# Why does my staging move shrink the path of a free atom?

I am sampling the closed imaginary-time path of one free Rb-87 atom (mass 86.909 amu) at 200 nK in three dimensions, with 32 beads. I regrow segments of 8 links by the Lévy construction and accept with the change in the full action. The paths come out too compact, and the energy rises when I add beads. What went wrong?

## Answer

You count the springs twice. Let $\beta=1/k_BT$ and measure imaginary time in inverse energy, with step $\tau=\beta/P$ for an even number $P$ of beads. For a point particle of mass $m$ in a potential $V$, the target is the primitive weight $\pi\propto e^{-S_K-S_V}$, where

$$S_K=\frac{m}{2\hbar^2\tau}\sum_{k=1}^{P}(x_{k+1}-x_k)^2,\qquad S_V=\tau\sum_{k=1}^{P}V(x_k),$$

and $x_{P+1}=x_1$. A move picks a random segment of $j$ links, relabels its beads $x_1,\dots,x_{j+1}$ and holds its ends fixed. Primes mark proposed values, and $\Delta$ means new minus old.

### The wrong attempt

**This attempt is wrong, and so is its result.**

1. Draw the interior beads from the free-path density $q(x')\propto e^{-S_K(x')}$.
2. Accept with $A=\min(1,e^{-\Delta S_K-\Delta S_V})$.
3. Detailed balance then fixes the stationary weight $\pi_w$:
$$\frac{\pi_w(x')}{\pi_w(x)}=\frac{q(x')A(x\to x')}{q(x)A(x'\to x)}=e^{-2\Delta S_K-\Delta S_V}.$$
4. For $V=0$, the bead at time $\beta/2$ is tied to the bead at time zero by two chains, each of variance $\hbar^2\beta/(4m)$ per dimension under this weight. Their inverse variances add, so the separation has variance
$$\sigma_w^2=\frac{\hbar^2\beta}{8m}\qquad\textbf{(wrong)}.$$

### The symptom

Set $V=0$ and pin one bead to remove the volume factor. Then $Z\propto\beta^{-3P/2}\int e^{-S_K}dx$ with $S_K\propto1/\beta$, so

$$E=-\partial_\beta\ln Z=k_BT\left(\frac{3P}{2}-\langle S_K\rangle\right).$$

The spring action is a positive quadratic form in $3(P-1)$ coordinates. By equipartition each contributes $1/2$ to $\langle S_K\rangle$ under $e^{-S_K}$, but $1/4$ under $e^{-2S_K}$. The correct and the faulty averages are therefore

$$E=\tfrac32k_BT,\qquad E_w=\tfrac34(P+1)k_BT.$$

An energy that grows linearly with the number of beads has no continuum limit. That gives the error away.

### The faulty line

It is step 2. That rule samples $\pi$ for a symmetric proposal, whereas here $q(x')/q(x)=e^{-\Delta S_K}$. Since $S_K\propto m$, the weight in step 3 describes a particle of mass $2m$ in the same potential.

### The mended derivation

**Lévy construction.** A free path fixed at $a$ and $b$ over time $t$ passes through $x$ at time $s$ with a density proportional to the product of two free propagators,

$$\exp\left\{-\frac{m}{2\hbar^2}\left[\frac{(x-a)^2}{s}+\frac{(b-x)^2}{t-s}\right]\right\}.$$

Completing the square gives

$$\frac{(x-a)^2}{s}+\frac{(b-x)^2}{t-s}=\frac{t\,(x-\bar x)^2}{s(t-s)}+\frac{(b-a)^2}{t}.$$

The density is thus Gaussian, with mean and variance per dimension

$$\bar x=a+(b-a)\frac st,\qquad \sigma^2=\frac{\hbar^2}{m}\frac{s(t-s)}{t}.$$

At the midpoint $\sigma^2=\hbar^2t/(4m)$. For the whole ring, $a=b$ and $t=\beta$, and this is twice the wrong result.

The Lévy variance for the whole ring gives the root-mean-square separation $\sigma$ per dimension between the beads at times zero and $s$, plotted here for your free atom at 200 nK. The wrong rule in effect replaces $m$ by $2m$, which scales the width by $1/\sqrt2$ all along the path. Both curves peak at the opposite bead, $s=\beta/2$, where the mended rule gives 83.5 nm and the wrong one only 59.1 nm.

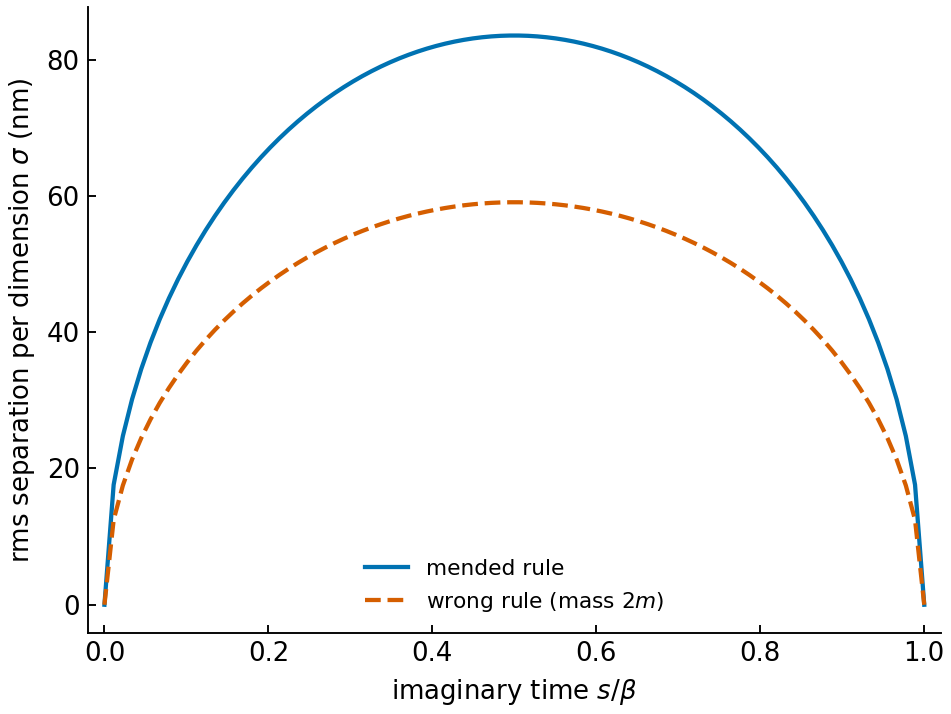

**Staging.** Choose $a=x_1$, $b=x_{k+1}$, $s=(k-1)\tau$ and $t=k\tau$. The displacement of $x_k$ from its mean is

$$u_k=x_k-\frac{(k-1)x_{k+1}+x_1}{k},\qquad k=2,\dots,j,$$

and the completed square reads

$$\frac{(x_k-x_1)^2}{k-1}+(x_{k+1}-x_k)^2=\frac{k}{k-1}u_k^2+\frac{(x_{k+1}-x_1)^2}{k}.$$

Summed over $k$, the distances from $x_1$ telescope, leaving the segment's spring action

$$S_K^{\rm seg}=\sum_{k=2}^{j}\frac{m_ku_k^2}{2\hbar^2\tau}+\frac{m(x_{j+1}-x_1)^2}{2\hbar^2j\tau},\qquad m_k=\frac{k}{k-1}m.$$

The matrix $\partial u_k/\partial x_l$ is triangular with unit diagonal, so the Jacobian is 1. Draw independent Gaussians $u_k$ with zero mean and variance $\hbar^2\tau/m_k$ per dimension, and rebuild $x_j,x_{j-1},\dots,x_2$ in that order. This produces $q\propto e^{-S_K}$, with a normalisation that the move leaves unchanged.

**Acceptance.** The Metropolis–Hastings rule gives

$$A=\min\left(1,\frac{\pi(x')\,q(x)}{\pi(x)\,q(x')}\right)=\boxed{\min\left(1,e^{-\Delta S_V}\right)}.$$

The springs cancel. For $V=0$ every move is accepted, so a single rejection exposes a fault.

### The size of the error

The faulty acceptance rate for $V=0$ follows from the staged action. Its $u$-dependent part is $G_1$ for the proposal and $G_2/2$ for a current path drawn from $\pi_w$. Here $G_1$ and $G_2$ are independent gamma variables of unit scale and shape $\nu=3(j-1)/2$.

Downhill moves are all accepted, and by detailed balance accepted uphill moves are equally frequent. The rate is therefore twice the probability of $G_1<G_2/2$, that is, of $z=G_1/(G_1+G_2)<1/3$. Since $z$ has a beta distribution,

$$\langle A\rangle_w=\frac{2}{B(\nu,\nu)}\int_0^{1/3}[z(1-z)]^{\nu-1}dz,$$

with $B$ the Euler beta function. For your atom, bead number and segment length:

| Quantity | Mended | Wrong |
|---|---|---|
| Root-mean-square separation of opposite beads, per dimension | 83.5 nm | 59.1 nm |
| Energy estimate divided by $k_B$ | 300 nK | 4950 nK |
| Acceptance rate | 1 | 0.120 |

The path is too narrow by 29.3 %, and the energy is too large by a factor $(P+1)/2$, here 16.5. Adding beads leaves the width ratio at $1/\sqrt2$ and increases the energy error. Removing $\Delta S_K$ from the test cures both.